# Stitching mismatch from deflection gain, rotation and cubic distortion

## Problem

An electron beam writes silicon photonic waveguides in square deflection fields of side $F$. The stage places the field centres on a square grid of pitch $F$. Within each field the deflection has a gain error $g$, a rotation $q$ and a cubic radial distortion of coefficient $k$.

(a) Find the mismatch between two fields at each point of their common edge.
(b) Find its extreme values, and the mismatch at a corner where four fields meet.
(c) Find the offset and the kink of a straight waveguide that crosses the edge.
(d) Find $g$, $q$ and $k$ from mismatch readings, and the gain that best offsets the cubic distortion.
(e) Evaluate the results for fields of side 100 µm.

## Premises and conventions

1. The design plane has axes $x$ and $y$ parallel to the rows and columns of field centres. The centres lie exactly on the grid, so the deflection is the sole source of error.
2. A design point in a field with centre $\mathbf c$ has the local position $\mathbf s=(x,y)$, with $|x|\le F/2$ and $|y|\le F/2$. It is written at
$$\mathbf w=\mathbf c+\mathbf s+\mathbf u(\mathbf s).$$
3. The displacement $\mathbf u$ is the same function of $\mathbf s$ in every field:
$$\mathbf u(\mathbf s)=\left[(1+g)R(q)-I\right]\mathbf s+k\,|\mathbf s|^2\,\mathbf s,\qquad R(q)=\begin{pmatrix}\cos q&-\sin q\\ \sin q&\cos q\end{pmatrix}.$$
Here $I$ is the unit matrix and $1+g>0$. Positive $g$ enlarges the written field, positive $q$ turns it counterclockwise, and positive $k$ moves points outward. The numbers $g$ and $q$ (in radians) are dimensionless, and $k$ has the dimension of an inverse square length.
4. The quantities $g$, $q$ and $kF^2$ are small compared with 1. "To first order" means that products and higher powers of these three quantities are dropped.

The mismatch is the written position given by the left field minus that given by the right field, for one and the same design point on their common edge. Its $x$ component $N$ is normal to the edge and its $y$ component $T$ is tangential. If $N>0$, the image of the left field's edge lies to the right of the image of the right field's edge, so the fields overlap there. If $N<0$, there is a gap.

## Solution to (a): mismatch along the common edge

**Step 1: reduce the mismatch to a difference of displacements.** Put the left centre at $(0,0)$ and the right centre at $(F,0)$. A design point on the common edge is $(F/2,y)$. Its local position is $(F/2,y)$ in the left field and $(F/2-F,\,y)=(-F/2,y)$ in the right field. The two written positions are
$$\mathbf w_L=\left(\tfrac F2,y\right)+\mathbf u\!\left(\tfrac F2,y\right),\qquad
\mathbf w_R=\left(F,0\right)+\left(-\tfrac F2,y\right)+\mathbf u\!\left(-\tfrac F2,y\right).$$
The parts without $\mathbf u$ are equal, because both describe the same design point. Subtraction leaves
$$\begin{pmatrix}N\\T\end{pmatrix}=\mathbf u\!\left(\tfrac F2,y\right)-\mathbf u\!\left(-\tfrac F2,y\right).\tag{1}$$

Equation (1) selects the part of $\mathbf u$ that is odd in $x$. A term even in $x$ has equal values at $x=F/2$ and $x=-F/2$ and cancels. A term odd in $x$ has opposite values there and counts twice.

**Step 2: write out the components.** Multiplying out premise 3 gives
$$u_x=\left[(1+g)\cos q-1\right]x-(1+g)\sin q\;y+k(x^2+y^2)x,$$
$$u_y=(1+g)\sin q\;x+\left[(1+g)\cos q-1\right]y+k(x^2+y^2)y.$$

**Step 3: take the normal component.** In $u_x$ the first and third terms are odd in $x$, and the second is independent of $x$. Twice the odd terms at $x=F/2$ gives
$$N=F\left[(1+g)\cos q-1\right]+kF\left(\frac{F^2}{4}+y^2\right).\tag{2}$$

**Step 4: take the tangential component.** In $u_y$ the first term is odd in $x$. The second is independent of $x$, and the third contains $x$ as $x^2$, so both cancel. Hence
$$T=F(1+g)\sin q.\tag{3}$$

Equations (2) and (3) follow from premises 1 to 3 without any expansion. The cubic term contributes nothing to $T$, since both fields move the shared point by the same amount along the edge.

**Step 5: expand for small errors.** Rearranging the linear parts gives
$$(1+g)\cos q-1=g-(1+g)(1-\cos q),$$
$$(1+g)\sin q=q+g\sin q-(q-\sin q).$$
The inequalities $0\le 1-\cos q\le q^2/2$, $|\sin q|\le|q|$ and $|q-\sin q|\le|q|^3/6$ bound the remainders. Replacing the left sides by $g$ and $q$ changes $N$ and $T$ by at most
$$\delta N=\tfrac12(1+g)Fq^2,\qquad \delta T=F\left(|gq|+\tfrac16|q|^3\right).\tag{4}$$
These contain only products and higher powers of $g$ and $q$. To first order, therefore,
$$\boxed{N(y)=gF+kF\left(\frac{F^2}{4}+y^2\right),\qquad T=qF.}\tag{5}$$

The gain error gives the uniform normal mismatch $gF$: each field's edge moves by $gF/2$, and the two edges move in opposite directions. The rotation gives the uniform tangential mismatch $qF$: the left field's right edge moves up by $qF/2$, and the right field's left edge moves down by $qF/2$. The cubic distortion gives a normal mismatch that varies along the edge.

**Step 6: treat the edge between a lower and an upper field.** A design point on this edge has the local position $(x,F/2)$ in the lower field and $(x,-F/2)$ in the upper field. The terms odd in $y$ now survive. With the mismatch taken as lower minus upper, its components to first order are
$$\Delta_x=-qF,\qquad \Delta_y=gF+kF\left(\frac{F^2}{4}+x^2\right).\tag{6}$$
The normal direction is now $y$, and the normal mismatch has the same form as in (5). The tangential mismatch has the same magnitude as before. Its sign is negative because a counterclockwise rotation carries the top of a field towards negative $x$.

## Solution to (b): extremes and corners

**Step 7: find the range of the cubic part.** On the edge, $y^2$ runs from 0 at the midpoint to $F^2/4$ at the corners. The cubic part of $N$ is linear in $y^2$, so its extreme values lie at these places:
$$N_{\text{cubic}}(0)=\frac{kF^3}{4},\qquad N_{\text{cubic}}\!\left(\pm\frac F2\right)=kF\left(\frac{F^2}{4}+\frac{F^2}{4}\right)=\frac{kF^3}{2}.\tag{7}$$
The corner value is twice the midpoint value. At fixed $k$ both scale as $F^3$, so halving the field side divides them by 8. At fixed $g$ and $q$ the same change halves the linear mismatches.

With the gain error included, the two extreme values of $N$ are
$$N_0=gF+\frac{kF^3}{4},\qquad N_c=gF+\frac{kF^3}{2}.\tag{8}$$

**Step 8: compare diagonal neighbours at a corner.** Four fields meet at a corner. The same design point has the local position $(F/2,F/2)$ in the lower left field and $(-F/2,-F/2)$ in the upper right field. The displacement is odd under $\mathbf s\to-\mathbf s$, so the mismatch of this pair is $2\mathbf u(F/2,F/2)$. At the corner $|\mathbf s|^2=F^2/2$, and to first order
$$2\mathbf u=F\begin{pmatrix}g+\tfrac12kF^2-q\\[2pt] g+\tfrac12kF^2+q\end{pmatrix}.$$
When the squares of the components are added, the cross terms in $q$ cancel:
$$D=\sqrt2\,F\sqrt{\left(g+\tfrac12kF^2\right)^2+q^2}=\sqrt2\,\sqrt{N_c^2+T^2}.\tag{9}$$
The diagonal mismatch is thus $\sqrt2$ times the mismatch between side neighbours at the same corner.

## Solution to (c): a waveguide across the edge

**Step 9: find the offset of the cut ends.** Let the design axis of a waveguide be the line of constant $y$ through both fields. The left field writes its axis up to the image of $(F/2,y)$, and the right field starts from its own image of that point. The vector between these two ends is the mismatch (5). The ends are therefore offset sideways by $T=qF$ at every $y$, and they overlap along the guide by $N(y)$.

**Step 10: find the kink.** As $x$ varies at fixed $y$, the written axis has the tangent vector $(1+\partial_xu_x,\ \partial_xu_y)$. Its slope is
$$\theta=\frac{\partial_xu_y}{1+\partial_xu_x}.$$
Both derivatives are of first order, so the denominator may be replaced by 1. To this order the slope also equals the angle in radians:
$$\theta(x,y)=q+2kxy.$$
At the common edge this gives $\theta_L=q+kFy$ and $\theta_R=q-kFy$. The kink is
$$K=\theta_L-\theta_R=2kFy.\tag{10}$$
It vanishes at the midpoint of the edge and has magnitude $|k|F^2$ at the corners. The rotation tilts both pieces equally and does not contribute. The cubic distortion thus bends a guide at the edge even though it causes no sideways offset there.

## Solution to (d): readings and gain correction

**Step 11: recover the coefficients.** Suppose that $N_0$ is read at the midpoint, $N_c$ at a corner, and $T$ anywhere on the edge. Subtracting the two equations (8) removes $g$ and leaves $N_c-N_0=kF^3/4$. The combination $2N_0-N_c$ removes $k$ and leaves $gF$. Hence
$$k=\frac{4(N_c-N_0)}{F^3},\qquad g=\frac{2N_0-N_c}{F},\qquad q=\frac TF.\tag{11}$$
A normal reading at a single point cannot separate $g$ from $k$, since it supplies one equation for two unknowns.

**Step 12: minimise the largest normal mismatch.** Let the gain error be adjustable while $k$ stays fixed. Because $N$ is linear in $y^2$, its largest magnitude on the edge is the larger of $|N_0|$ and $|N_c|$. These two values differ by $kF^3/4$ whatever the gain. For any two numbers $a$ and $b$, the larger of $|a|$ and $|b|$ is at least $|a-b|/2$, with equality when $a=-b$. The largest magnitude is therefore at least $|k|F^3/8$, and this bound is reached when $N_0=-N_c$:
$$2gF+\frac{3kF^3}{4}=0\quad\Longrightarrow\quad g_*=-\frac{3kF^2}{8},\qquad |N|_{\max}=\frac{|k|F^3}{8}.\tag{12}$$
For comparison, zero gain error leaves $|k|F^3/2$ at the corners, which is four times as much.

**Step 13: minimise the mean square instead.** Over the edge, the mean of $y^2$ is
$$\frac1F\int_{-F/2}^{F/2}y^2\,dy=\frac{F^2}{12}.$$
The mean of the cubic mismatch is then $kF(F^2/4+F^2/12)=kF^3/3$. A constant added to a function minimises its mean square when it cancels the mean. The required gain error is therefore $g_2=-kF^2/3$, and the remaining mismatch is $kF(y^2-F^2/12)$. The mean of $y^4$ is $F^4/80$, so the mean square of the remainder is
$$k^2F^2\left(\frac{F^4}{80}-\frac{F^4}{144}\right)=\frac{k^2F^6}{180},\qquad N_{\text{rms}}=\frac{|k|F^3}{6\sqrt5}.\tag{13}$$
The gains $g_*$ and $g_2$ differ because they minimise different measures. To first order neither choice alters $T$, which depends on $q$ alone.

## Solution to (e): numerical illustration

Take silicon photonic waveguides written in fields of side 100 µm. The model deflection has an assumed gain error of 100 parts per million, an assumed rotation of 120 microradians and an assumed cubic coefficient $k$ = 2 × 10⁻⁸ µm$^{-2}$. One guide crosses the common edge at the design height $y$ = 40 µm above its midpoint. The results below belong to this model deflection.

The uniform parts are $gF$ = 10 nm in the normal direction and $T=qF$ = 12 nm in the tangential direction. The cubic part of $N$ is 5 nm at the midpoint and 10 nm at the corners. Equations (5) and (10) then give:

| Place on the edge | $y$ (µm) | $N$ (nm) | $T$ (nm) | Kink $K$ (µrad) |
|---|---:|---:|---:|---:|
| Midpoint | 0 | 15 | 12 | 0 |
| Waveguide | 40 | 18.2 | 12 | 160 |
| Upper corner | 50 | 20 | 12 | 200 |

All values of $N$ are positive, so the fields overlap. The two ends of the guide are offset sideways by 12 nm and overlap lengthwise by 18.2 nm. At a corner, diagonal neighbours differ by $D$ = 33.0 nm according to (9).

The bounds (4) on the dropped linear remainders are 7.2 × 10⁻⁴ nm for $N$ and 0.0012 nm for $T$. Each is less than one thousandth of the tangential mismatch.

To minimise the largest normal mismatch, (12) requires a gain error of −75 parts per million. The gain must therefore change by −175 parts per million from its assumed value. The largest normal mismatch then falls from 20 nm to 2.50 nm, while the sideways offset of the guide stays at 12 nm to first order. Removing that offset requires a correction of the rotation $q$.

The assumed gain error, zero gain error and $g_*$ are compared through the normal mismatch $N(y)$ along the common edge, with $F$ = 100 µm and $k$ = 2 × 10⁻⁸ µm$^{-2}$ held fixed. The three curves have the same shape, since the gain only shifts them up or down. At $g_*$ the curve runs from a gap of 2.50 nm at the midpoint to an equal overlap at the corners, whereas the other two curves show an overlap along the whole edge.

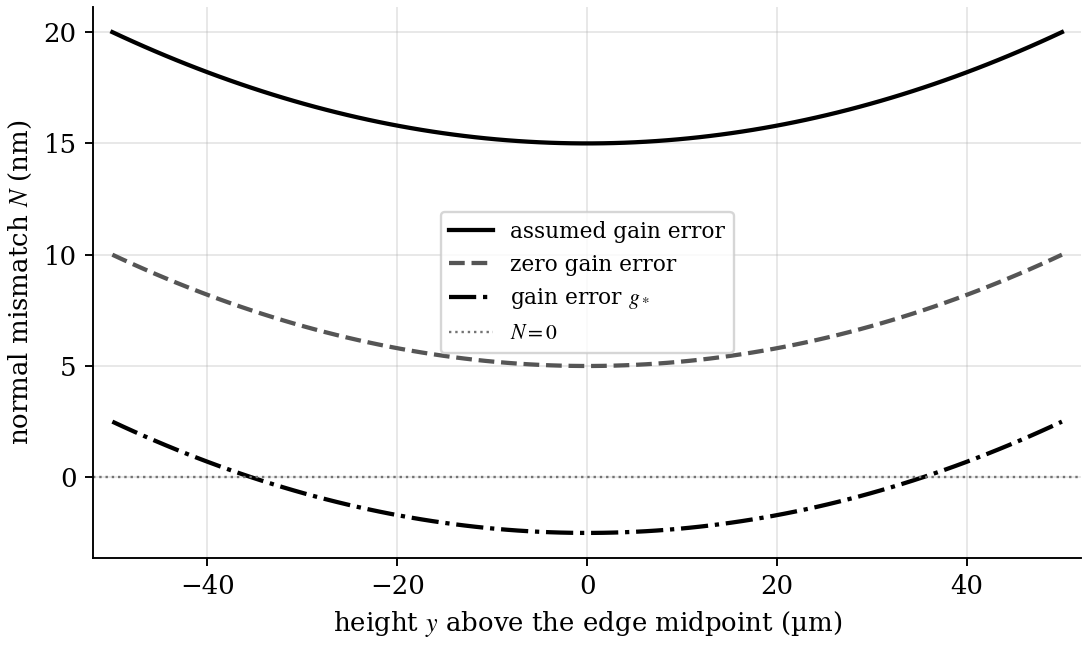

